# The point-dipole assumption in the image energy

**Conventions.** Gaussian units. A molecule in vacuum lies above a plane, isotropic, linear, local dielectric of permittivity $\varepsilon>1$, with $\beta=(\varepsilon-1)/(\varepsilon+1)$. The height $z$ runs from the dielectric boundary to the midpoint of the dipole; $\theta$ is the angle between dipole and surface normal.

**Result under examination.** For a rigid point dipole $\mu$,

$$U_0=-\frac{\beta\mu^2(1+\cos^2\theta)}{16z^3},\qquad \langle U_0\rangle=-\frac{\beta\mu^2}{12z^3},$$

where the average is uniform over solid angle. A point dipole of polarisability $\alpha$ is enhanced by $1/(1-\beta\alpha/4z^3)$ normal to the surface and $1/(1-\beta\alpha/8z^3)$ parallel to it.

**Assumption dropped.** The dipole has no length.

## Where it enters

Put charges $\pm q$ a distance $d$ apart, so $\mu=qd$. For a charge $q$ at height $z_1$, the field in vacuum is that of $q$ plus an image $-\beta q$ at depth $z_1$. The field in the dielectric is that of a charge $(1-\beta)q$ at the position of $q$. These two fields match the potential and the normal displacement at the boundary.

The energy is half the sum of each charge times the image potential at its position:

$$U=-\beta q^2\left[\frac{1}{4z_+}+\frac{1}{4z_-}-\frac{1}{\sqrt{4z^2+d^2\sin^2\theta}}\right],\qquad z_\pm=z\pm\tfrac12 d\cos\theta .$$

The assumption enters at the next step: $d\to0$ at fixed $\mu=qd$, which leaves the $d^2$ term of the bracket.

## First correction

Let $s=d\cos\theta/2z$ and $t=d\sin\theta/2z$. For $d<2z$,

$$\frac1{4z_+}+\frac1{4z_-}=\frac{1}{2z}(1+s^2+s^4+\dots),$$

$$\frac1{\sqrt{4z^2+d^2\sin^2\theta}}=\frac1{2z}\left(1-\tfrac12t^2+\tfrac38t^4-\dots\right).$$

Subtract:

$$U=-\frac{\beta q^2}{2z}\left[s^2+\tfrac12t^2+s^4-\tfrac38t^4+\dots\right].$$

The quadratic terms give $U_0$. With the quartic terms, $U=U_0(1+\delta+\dots)$, where

$$\boxed{\;\delta=\frac{d^2}{z^2}\,\frac{8\cos^4\theta-3\sin^4\theta}{16(1+\cos^2\theta)}\;}$$

- Normal: $\delta=+d^2/4z^2$. Parallel: $\delta=-3d^2/16z^2$.
- The sign changes at $\tan^4\theta=8/3$, i.e. $\theta=$ 52.0° from the normal.
- $\beta$ cancels: the relative correction does not depend on the permittivity.
- Average: $\langle\cos^4\theta\rangle=1/5$ and $\langle\sin^4\theta\rangle=8/15$, so $\langle U_0\delta\rangle=0$. The sixth-order terms $s^6+\tfrac5{16}t^6$ then give

$$\langle U\rangle=-\frac{\beta\mu^2}{12z^3}\left(1+\frac{3d^4}{112z^4}+\dots\right).$$

- Energy to turn the dipole from normal to parallel, through first correction:

$$U_\parallel-U_\perp=\frac{\beta\mu^2}{16z^3}\left(1+\frac{11d^2}{16z^2}\right).$$

## Effect on self-polarisation

Keep $d$ and the orientation fixed and let $q$ respond. With free moment $\mu_0$ and polarisability $\alpha$ along the axis,

$$E(\mu)=\frac{(\mu-\mu_0)^2}{2\alpha}-\frac{G\mu^2}{2},\qquad G=\frac{\beta(1+\cos^2\theta)}{8z^3}(1+\delta).$$

For $\alpha G<1$ the minimum is $\mu=\mu_0/(1-\alpha G)$. Setting $\delta=0$ returns the two point-dipole factors. The length therefore replaces $\beta$ by $\beta(1+\delta)$ in each.

## Size for acetone above graphite

Acetone is represented by a model dipole; the results are the model's.

- Height: assumed equal to one graphite layer spacing, $z=c/2$, with the dielectric boundary assumed at the top carbon plane. The compiled value $c=$ 6.7076 Å (Lebedeva 2016, 297 K) spans two layers, so $z=$ 3.35 Å.
- Assumed charge separation $d=$ 1.2 Å, moment 3 D and polarisability 6 Å$^3$.
- Assumed $\beta=$ 1, the limit $\varepsilon\to\infty$.

For energies in SI, $\mu^2$ is replaced by $\mu^2/4\pi\varepsilon_0$. The last column uses the unexpanded two-charge energy.

| Orientation | $U_0$ (meV) | First correction (meV) | First correction (%) | Full change (%) |
|---|---|---|---|---|
| normal | −18.6 | −0.596 | 3.20 | 3.31 |
| parallel | −9.31 | 0.223 | −2.40 | −2.34 |
| average | −12.4 | 0 | 0 | 0.0439 |

Through first correction, the turning energy rises by 8.80 %, more than either orientation's energy changes.

The first correction is compared with the full two-charge change for the normal and parallel orientations, both relative to the point-dipole energy and plotted against $d/z$ at fixed $\mu$; the full change of the average is also shown. At the acetone model's $d/z=$ 0.358 the first correction lies close to the full change, but towards $d/z=1$ it falls short of the normal increase and exaggerates the parallel decrease. The average stays much nearer zero than either orientation over the whole range.

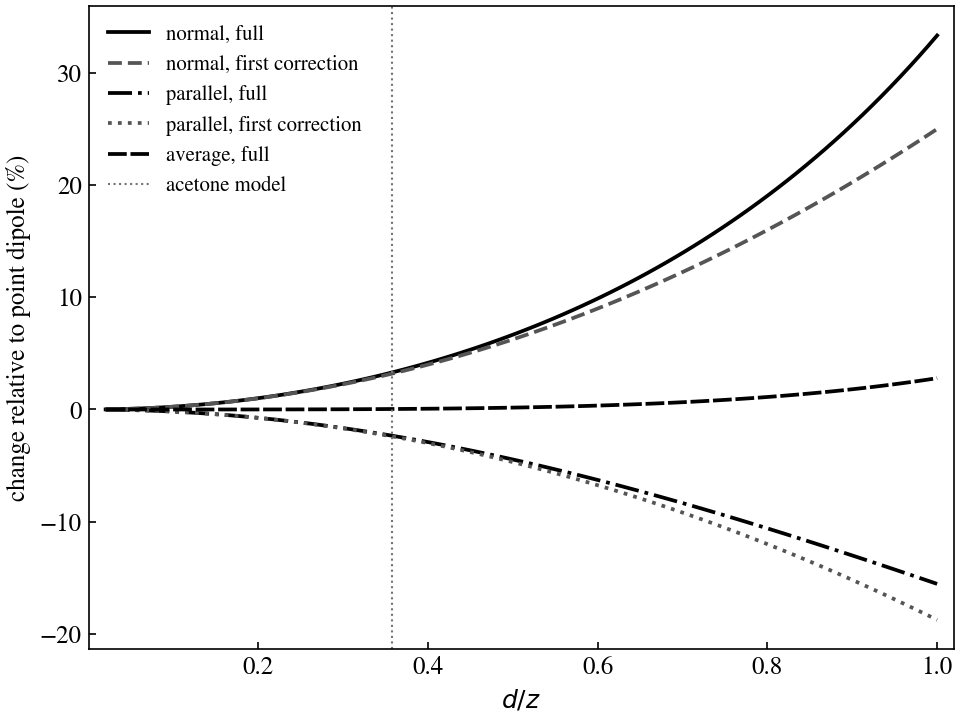

The self-polarisation raises the moment as follows:

| Orientation | Point dipole (%) | With first length correction (%) |
|---|---|---|
| normal | 4.14 | 4.28 |
| parallel | 2.03 | 1.98 |

Of the relative energy changes evaluated here, the largest is that of the turning energy and the smallest in magnitude is that of the orientation-averaged energy.